# Step size in the folded-spectrum iteration

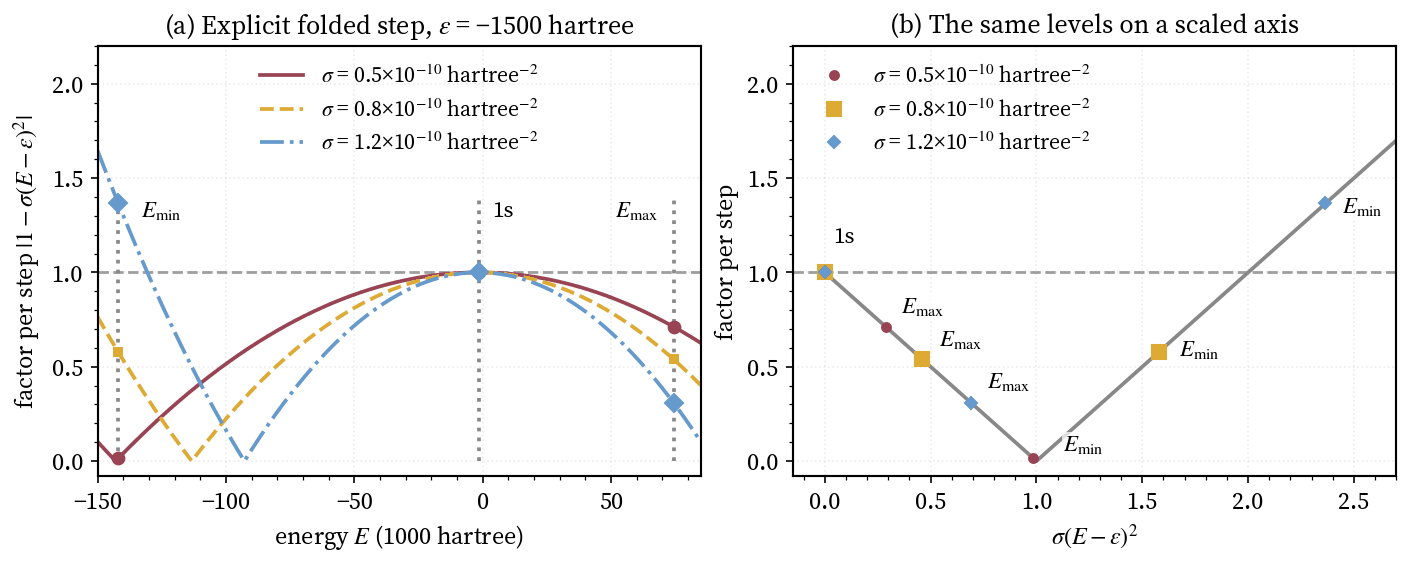

A Dirac Hamiltonian $H$ has levels far below its bound states, so an iteration that favours the lowest energy misses the 1s state. The folded step favours the level nearest a chosen energy $\varepsilon$ instead:

$$\psi \;\to\; \left[1-\sigma(H-\varepsilon)^2\right]\psi ,$$

followed by normalisation. The figure shows the size of the factor by which one step multiplies an eigenstate of energy $E$. The levels belong to the radial Dirac matrix for one electron around a point charge $Z=50$, on a grid of spacing $h=0.003$ bohr, with the rest energy subtracted. $E_{\min}$ and $E_{\max}$ are the ends of the grid spectrum; both move outward without limit as the spacing shrinks.

The two settings have separate tasks. The shift $\varepsilon$ places the rounded top in panel (a), here close enough to 1s to make it the nearest level. The step size $\sigma$ sets how steeply the factor falls away from that top, and whether it rises past 1 again further out.

Panel (b) turns this into a stability limit. A marker's abscissa is proportional to $\sigma$, so a larger step slides every level to the right along the same V. Beyond the bottom of the V the factor is negative before its absolute value is taken: the component changes sign at every step, but still shrinks until its abscissa reaches 2. The first level to get there is $E_{\min}$, the farthest from $\varepsilon$. Read the abscissa $x$ of its light blue marker; the largest stable step is then

$$\sigma_{\text{limit}}\approx\frac{2}{x}\times1.2\times10^{-10}\approx1.0\times10^{-10}\ \text{hartree}^{-2}.$$

The height $g$ of that marker tells how quickly an unstable run fails. An $E_{\min}$ admixture of relative amplitude $10^{-16}$, typical of double-precision rounding, overtakes 1s after $\ln 10^{16}/\ln g$ steps, a little under 120.

Convergence is far slower, and its bottleneck lies in the flat top of panel (a). The 2s level is only about 1000 hartree above 1s, one unit on that axis, where all three curves are still almost exactly 1. For the yellow setting, the 2s/1s amplitude ratio falls by only $1.07\times10^{-4}$ of itself per step, so reducing it by $10^{-8}$ takes

$$\frac{\ln 10^{8}}{1.07\times10^{-4}}\approx1.7\times10^{5}\ \text{steps}.$$

The dark red setting almost removes $E_{\min}$ in a single step, yet needs 1.6 times as many steps as the yellow one to remove 2s. The efficient choice is therefore a $\sigma$ just below the limit, even though $E_{\min}$ then decays slowly, with alternating sign.

Refining the grid tightens the constraint. $|E_{\min}|$ grows roughly as $1/h$, so halving $h$ cuts the permitted $\sigma$ to about a quarter and multiplies the step count by about four.